PORE CLOSURE BY POWER-LAW CREEP: LIMITS, SCALING AND CROSSOVERS
Solution key

Problem. A cast titanium sputtering target for contact layers contains isolated pores. It is held at 1190 K under an external pressure p = 50 MPa. Find the densification rate, its limits with their leading corrections, the crossovers, and the time in which the porosity falls from 0.02 to 0.0001.

Model and conventions. Each pore is an empty sphere of radius a in a concentric shell of outer radius b. The relative density is ρ = 1 − f, with porosity f = a³/b³ and L = ln(1/f). The solid is isotropic and incompressible, deforms by creep alone and follows the von Mises flow rule with

ε̇ₑ = A σₑⁿ = ε̇₀ (σₑ/σ₀)ⁿ, n ≥ 1.

Tension is positive, and p > 0 is compressive. Inertia is omitted, and so is surface energy until part (e). The model parameters at this temperature are assumed: n = 4, σ₀ = 20 MPa, ε̇₀ = 10⁻⁴ s⁻¹. The numerical results belong to this model, not to titanium as a material.

(a) Dimensional analysis [3 marks]

A has the unit Pa⁻ⁿ s⁻¹, so a rate formed from A and p must be proportional to A pⁿ. Hence

dρ/dt = A pⁿ G(ρ, n).

At fixed ρ and n, doubling p multiplies the rate by 2ⁿ, and doubling A doubles it. Limits in A therefore change the time scale alone. The function G requires mechanics.

(b) The rate equation [6 marks]

Incompressibility gives the radial velocity −Q/r². The radial strain rate is 2Q/r³, each hoop rate is −Q/r³, and the equivalent rate is ε̇ₑ = 2Q/r³. The flow rule then gives σ_r − σ_θ = σₑ, and equilibrium reads dσ_r/dr = −2σₑ/r.

Let s = 2Q/a³ be the equivalent rate at the pore surface. With σ_r(a) = 0 and σ_r(b) = −p,

p = 2σ₀ (s/ε̇₀)^(1/n) ∫ₐᵇ (a/r)^(3/n) dr/r = (2n/3) σ₀ (s/ε̇₀)^(1/n) [1 − f^(1/n)].

The solid volume is constant, so dρ/dt = 3Qρ/b³ = (3/2) s ρ f. Eliminating s gives

dρ/dt = (3/2) A ρ(1 − ρ) [1 − (1 − ρ)^(1/n)]⁻ⁿ (3p/2n)ⁿ.   (1)

Equivalently,

dρ/dt = (3/2) ε̇₀ ρ f (p/pₙ)ⁿ, pₙ = (2n/3) σ₀ [1 − f^(1/n)].   (2)

At p = pₙ the pore surface creeps at the rate ε̇₀.

(c) Limits in the exponent n [6 marks]

n = 1. Equation (1) becomes dρ/dt = (9/4) A p (1 − ρ). With shear viscosity η, A = 1/(3η), and the viscous-shell law follows: dρ/dt = 3p(1 − ρ)/(4η).

n = 1 + δ, with small δ and with ε̇₀ and σ₀ fixed. Differentiating the logarithm of (2) shows that the viscous rate is multiplied by

1 + δ { ln[3p/(2ρσ₀)] − 1 + fL/ρ }.

n → ∞. Since n[1 − f^(1/n)] → L, pₙ tends to the yield pressure

p_y = (2/3) σ₀ ln[1/(1 − ρ)].

For p < p_y the rate tends to zero; for p > p_y it grows without bound. To find the correction, write

1 − f^(1/n) = 2 f^(1/2n) sinh(L/2n)

and use ln(sinh y / y) = y²/6 − … with y = L/2n. Then

dρ/dt = (3/2) ε̇₀ ρ √f (p/p_y)ⁿ exp[−(L/2)²/(6n) + …].   (3)

The factor √f replaces the f of (2), because the small difference between pₙ and p_y is raised to the power n. At p = p_y the limiting rate is (3/2) ε̇₀ ρ √f.

(d) Limits in density [5 marks]

A crossover is defined here as the point where the leading correction, or its exponent in (3), has magnitude 1.

Nearly dense, f → 0, n > 1:
dρ/dt = k f [1 + n f^(1/n) + …], k = (3/2) A (3p/2n)ⁿ.
The crossover is f = n⁻ⁿ, here 0.00391. Deep in this regime f decays as exp(−kt), so pressure alone does not close the pore in finite time.

Plastic form (3):
The crossover is L = 2√(6n), or f = exp[−2√(6n)], here 5.56 × 10⁻⁵. This lies below n⁻ⁿ, so for the model exponent there is an interval of f in which both leading corrections are smaller than 1.

The leading dilute law k f and the plastic form (3), without its exponential and with the L² term, are compared with the full rate (1) as ratios to it, at fixed n = 4. The dilute law approaches the full rate towards small f, and the plastic form without its exponential does so towards large f. Between the two marked crossovers the former lies below the full rate and the latter above it, while the L² term keeps (3) close to it.

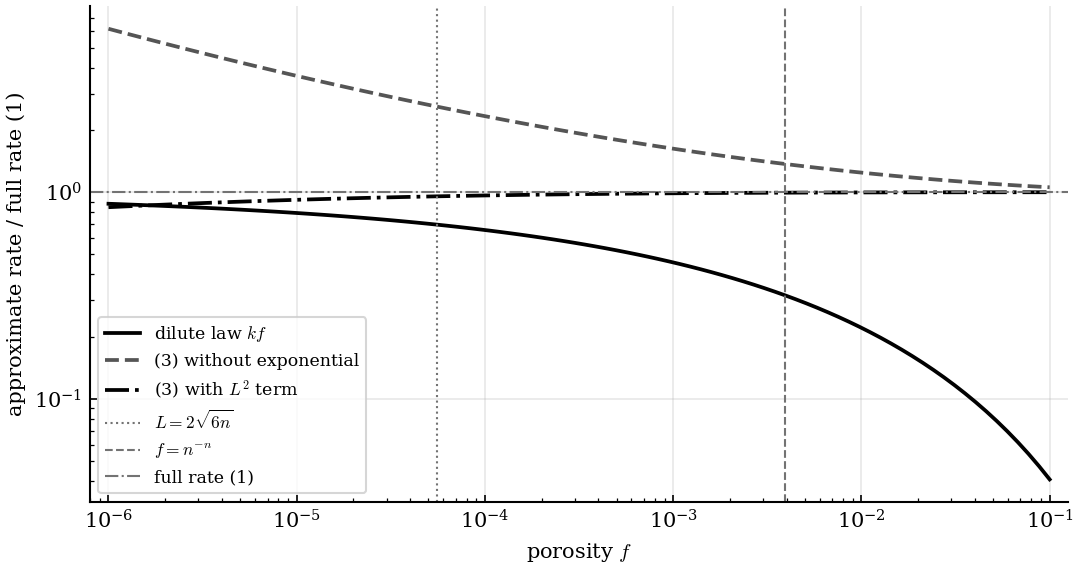

Thin shell, ρ → 0:
dρ/dt = (3/2) A (3p/2)ⁿ ρ^(1−n) [1 − (n + 1)ρ/2 + …].
The crossover is ρ = 2/(n + 1), here 0.400. This is a limit of the shell model.

(e) Low pressure: capillarity [4 marks]

Let the pore surface have energy γ per area. Then σ_r(a) = 2γ/a, and p in (1) is replaced by p + 2γ/a. The new dimensionless group is a_c/a, with a_c = 2γ/p, and the rate is multiplied by (1 + a_c/a)ⁿ.

Large p: the factor is 1 + n a_c/a + …
Small p: the rate is that for the pressure 2γ/a, times 1 + n a/a_c + …

The two driving pressures are equal at a = a_c. For p = 0 and f → 0, da/dt = −(A/2) a (3γ/na)ⁿ. Integration gives a finite closure time:

t_c = [2/(nε̇₀)] [n a σ₀/(3γ)]ⁿ.

With assumed γ = 1.5 J/m², a_c = 60.0 nm. If the pressure is released when a = a_c, capillarity closes the pore in a further 6470 s.

(f) Numbers for the target [6 marks]

At f = 0.02:
pₙ = 33.3 MPa and p_y = 52.2 MPa.
Equation (1): dρ/dt = 1.50 × 10⁻⁵ s⁻¹.
Equation (3) without its exponential: 1.76 × 10⁻⁵ s⁻¹.
Equation (3) with the L² term: 1.50 × 10⁻⁵ s⁻¹.
Leading dilute law k f: 2.32 × 10⁻⁶ s⁻¹.

The applied pressure lies below p_y, yet the pore shrinks, because n is finite. The starting porosity lies above n⁻ⁿ, outside the dilute regime, and the dilute law underestimates the rate by a factor of 6.47.

Closure time. Integrating (1) with L as variable gives

k t = ∫ (1 − e^(−L/n))ⁿ / (1 − e^(−L)) dL,

taken from L = ln(1/0.02) to L = ln(1/0.0001). With k = 1.16 × 10⁻⁴ s⁻¹,

t = 1.90 × 10⁴ s.

The leading dilute law would give the longer time 4.57 × 10⁴ s.

Check on capillarity. Let the initial pore radius be 0.1 mm (assumed). Constant solid volume makes a³ proportional to f/(1 − f), so the final radius is 0.0170 mm. The rate factor (1 + a_c/a)ⁿ is largest there, and capillarity therefore shortens t by at most 1.40 percent.

Answer: the pressing takes 1.90 × 10⁴ s in the model, and its rate scales as A pⁿ as long as a_c/a is much smaller than 1/n.